Dear colleague,

With steps that grow by a constant ratio r, the second-order Gear formula (the second-order backward difference formula) is zero-stable exactly when r < 1 + √2. The six problems below derive this limit and apply it to a die that heats up after a power step, computed with steps growing by 1.5 from 1 µs.

Conventions. The equation is y′ = f(t, y). The times are t₀ = 0, t₁, t₂, …, the steps are hₙ = tₙ − tₙ₋₁, and r = hₙ₊₁/hₙ > 0 is the same for all n. The computed value at tₙ is yₙ, and h without an index means the newest step hₙ₊₁. Zero-stable means that for f = 0 every solution of the formula stays bounded as n → ∞.

PROBLEM 1. The formula on unequal steps

Put a parabola through yₙ₋₁, yₙ and yₙ₊₁, and require its slope at tₙ₊₁ to equal fₙ₊₁ = f(tₙ₊₁, yₙ₊₁). Which formula results?

Solution. Measure time from the newest point, s = t − tₙ₊₁. The previous step is h/r, so the three points lie at s = 0, s = −h and s = −qh, with q = 1 + 1/r = (1 + r)/r. Write the parabola as yₙ₊₁ + bs + cs². The two older points give

  yₙ − yₙ₊₁ = −bh + ch²
  yₙ₋₁ − yₙ₊₁ = −qbh + q²ch².

Multiply the first line by q² and subtract the second, which removes c:

  q²yₙ − (q² − 1)yₙ₊₁ − yₙ₋₁ = −(q² − q)bh.

Here q² − q = (1 + r)/r² and q² − 1 = (1 + 2r)/r². Solving for bh and setting b = fₙ₊₁ gives

  [(1 + 2r)/(1 + r)] yₙ₊₁ − (1 + r) yₙ + [r²/(1 + r)] yₙ₋₁ = h fₙ₊₁.  (A)

For r = 1 the coefficients become 3/2, −2 and 1/2, those of the equal-step formula.

PROBLEM 2. Does accuracy limit r?

Insert a smooth exact solution y(t) into (A) and find the leading mismatch between the two sides.

Solution. The parabola reproduces every polynomial of degree two, so the first mismatch comes from the cubic term y‴s³/6 of the Taylor series about tₙ₊₁. This term has zero slope at s = 0 and contributes nothing to the right side. On the left side it gives

  (y‴h³/6) [(1 + r) − q³r²/(1 + r)].

Since q³r²/(1 + r) = (1 + r)²/r, the bracket equals (1 + r)(r − 1 − r)/r = −(1 + r)/r. Hence

  left side − right side = −[(1 + r)/(6r)] h³y‴ + terms of order h⁴.

Division by h turns this into an error of order h² in the slope, so the formula is of second order for every fixed r > 0. The coefficient (1 + r)/(6r) is finite at every such r and shows no threshold. The limit on r must therefore come from the way errors are passed from step to step.

PROBLEM 3. The parasitic root

Set f = 0 in (A) and find all solutions of the form yₙ = xⁿ with x ≠ 0.

Solution. Multiply (A) by 1 + r:

  (1 + 2r) yₙ₊₁ − (1 + r)² yₙ + r² yₙ₋₁ = 0.

Because (1 + r)² = (1 + 2r) + r², the terms group into differences:

  yₙ₊₁ − yₙ = ρ (yₙ − yₙ₋₁),  ρ = r²/(1 + 2r).  (B)

Each increment is ρ times the one before. Inserting yₙ = xⁿ gives

  (x − 1)(x − ρ) = 0.

The root x = 1 is the constant solution, which y′ = 0 demands. The root x = ρ corresponds to no solution of the differential equation; it is the parasitic root.

The parabola shows where ρ comes from. For f = 0 its slope vanishes at tₙ₊₁, so its vertex sits at the newest point and it has the form yₙ₊₁ + cs². The newest increment is then −ch², and the one before it is −c(q² − 1)h² = −ch²(1 + 2r)/r². Their ratio is ρ. A larger r places the two older points closer together compared with h, and the parabola extends their difference over a longer distance.

PROBLEM 4. The limit on the ratio

For which r does every solution of (B) stay bounded, and by how much can an error grow?

Solution. Adding up the increments gives

  yₙ = y₀ + (y₁ − y₀) Gₙ,  Gₙ = 1 + ρ + ρ² + … + ρⁿ⁻¹.

Since r > 0, ρ is positive, and three cases arise.

  ρ < 1: Gₙ = (1 − ρⁿ)/(1 − ρ), which stays below 1/(1 − ρ).
  ρ = 1: Gₙ = n, which grows without bound.
  ρ > 1: Gₙ = (ρⁿ − 1)/(ρ − 1), which grows geometrically.

The formula is thus zero-stable exactly when ρ < 1. This condition reads r² < 1 + 2r, or (r − 1)² < 2. For positive r it is equivalent to

  r < 1 + √2 ≈ 2.414.

The limiting value itself is excluded, because there the two roots coincide at 1 and Gₙ = n.

The factor Gₙ has a direct meaning. If y₀ is correct and y₁ carries an error ε, then for f = 0 the error after n steps is εGₙ. In the stable range it stays below K|ε| in magnitude, where

  K = 1/(1 − ρ) = (1 + 2r)/(1 + 2r − r²).

Suppose now that each step m adds its own error dₘ to the newly computed value. Equation (B) is linear, so after N steps the contributions add up to the sum of Gₙ dₘ with n = N − m + 1. The total is at most K(|d₁| + … + |d_N|). As r approaches 1 + √2 from below, K tends to infinity.

Well below the limit, the error factors Gₙ after 10, 20 and 40 steps nearly coincide, whereas beyond it they lie far apart. The figure plots them against r for f = 0, with a vertical line at r = 1 + √2. The curves separate as r nears this line, and to its right additional steps amplify the starting error ever more strongly.

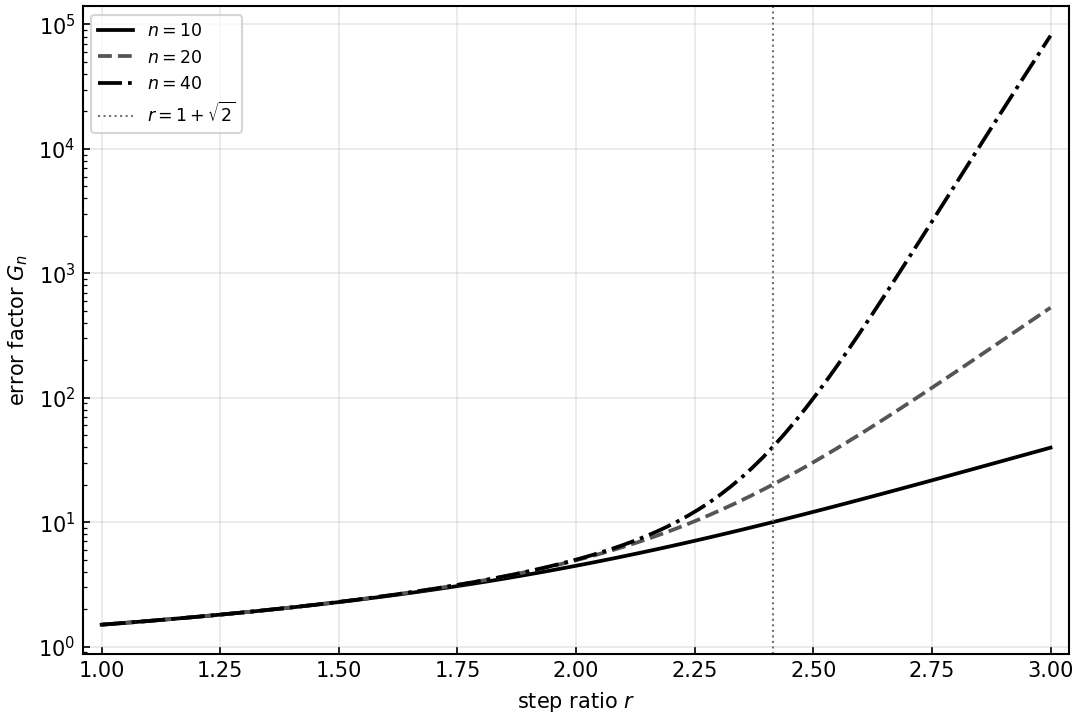

PROBLEM 5. What happens when the first step is refined?

Take r > 1 and f = 0. Express the parasitic factor ρⁿ through the elapsed time tₙ and the first step h₁.

Solution. The steps are h₁, rh₁, r²h₁, …, and their sum is

  tₙ = h₁ (rⁿ − 1)/(r − 1).

Therefore rⁿ = 1 + (r − 1)tₙ/h₁. With ρⁿ = (rⁿ)^p and p = ln ρ/ln r,

  ρⁿ = [1 + (r − 1)tₙ/h₁]^p.

For 1 < r < 1 + √2 the exponent p is negative, and the parasitic part dies out as a power of the elapsed time. For r > 1 + √2 it is positive. Keep r and the final time fixed and choose smaller values of h₁ for which that time remains a grid point. The factor Gₙ = (ρⁿ − 1)/(ρ − 1) then increases without bound. Beyond the limit, a finer start amplifies a given starting error more.

PROBLEM 6. The heating die

Treat the die as a single thermal node with an assumed thermal resistance R = 0.5 K/W to a package at fixed temperature and an assumed heat capacity C = 0.08 J/K. An assumed power P = 20 W is switched on at t = 0. The steps start at h₁ = 1 µs and grow by r = 1.5, and the run must reach at least 200 ms. Is the formula zero-stable? How many steps are needed, what temperatures result, and what becomes of an error in the first computed temperature? Compare the last answer with r = 3.

Solution. The temperature rise θ above the package obeys

  C dθ/dt = P − θ/R,  or  τ dθ/dt = θ∞ − θ,

with τ = RC = 40 ms and θ∞ = PR = 10 K. For θ(0) = 0 the exact solution is θ = θ∞(1 − e^(−t/τ)).

Stability. The parasitic root is ρ = 0.5625, which is below 1, so the formula is zero-stable at this ratio. The error bound of Problem 4 has K = 2.29, and the exponent of Problem 5 is p = −1.42.

Step count. The condition tₙ ≥ 200 ms requires n ≥ ln[1 + (r − 1)(200 ms)/h₁]/ln r. The smallest such integer is N = 29, and the run ends at t_N = 256 ms. Its last step is 85.2 ms, longer than τ. Constant steps of 1 µs would need 2.00 × 10⁵ steps to reach 200 ms.

Temperatures. At the first step there is one past value, so I start with the backward Euler formula, (1 + h₁/τ)θ₁ = θ₀ + (h₁/τ)θ∞ with θ₀ = 0. From then on (A) gives

  [(1 + 2r)/(1 + r) + h/τ] θₙ₊₁ = (1 + r)θₙ − [r²/(1 + r)]θₙ₋₁ + (h/τ)θ∞.  (C)

The bracket on the left is positive, so each step has one solution. Four of the steps give:

  Step 10: t = 0.113 ms, computed rise 0.02829 K, exact rise 0.02829 K
  Step 20: t = 6.65 ms, computed rise 1.532 K, exact rise 1.531 K
  Step 25: t = 50.5 ms, computed rise 7.242 K, exact rise 7.171 K
  Step 29: t = 256 ms, computed rise 10.16 K, exact rise 9.983 K

At these four steps the computed and exact rises agree within 3 percent.

Error in the first temperature. Let θ₁ be wrong by ε while θ₀ is correct. Subtracting two runs of (C) removes θ∞, so the error follows (C) with θ∞ = 0. Its value divided by ε is

  2.27 at step 10,
  1.94 at step 20,
  0.631 at step 25,
  −0.0362 at step 29.

All four magnitudes lie below K. At step 10 the value agrees within 1 percent with Gₙ = 2.28, the result without heat loss. There h/τ is 9.61 × 10⁻⁴, so (C) is close to the recurrence with f = 0 that defines zero-stability.

The larger ratio. For r = 3 the parasitic root is 1.29, above 1, and the formula is not zero-stable. After 8 steps, at t = 3.28 ms, the same die model with its heat loss included has multiplied ε by 21.3. Without heat loss the factor would be G₈ = 22.6. Both exceed the bound K = 2.29 that belongs to r = 1.5.

For this die model, the growth ratio 1.5 therefore lies inside the limit 1 + √2: the run reaches its end in 29 steps, and for f = 0 an error in the first temperature can never grow beyond 2.29 times its initial size.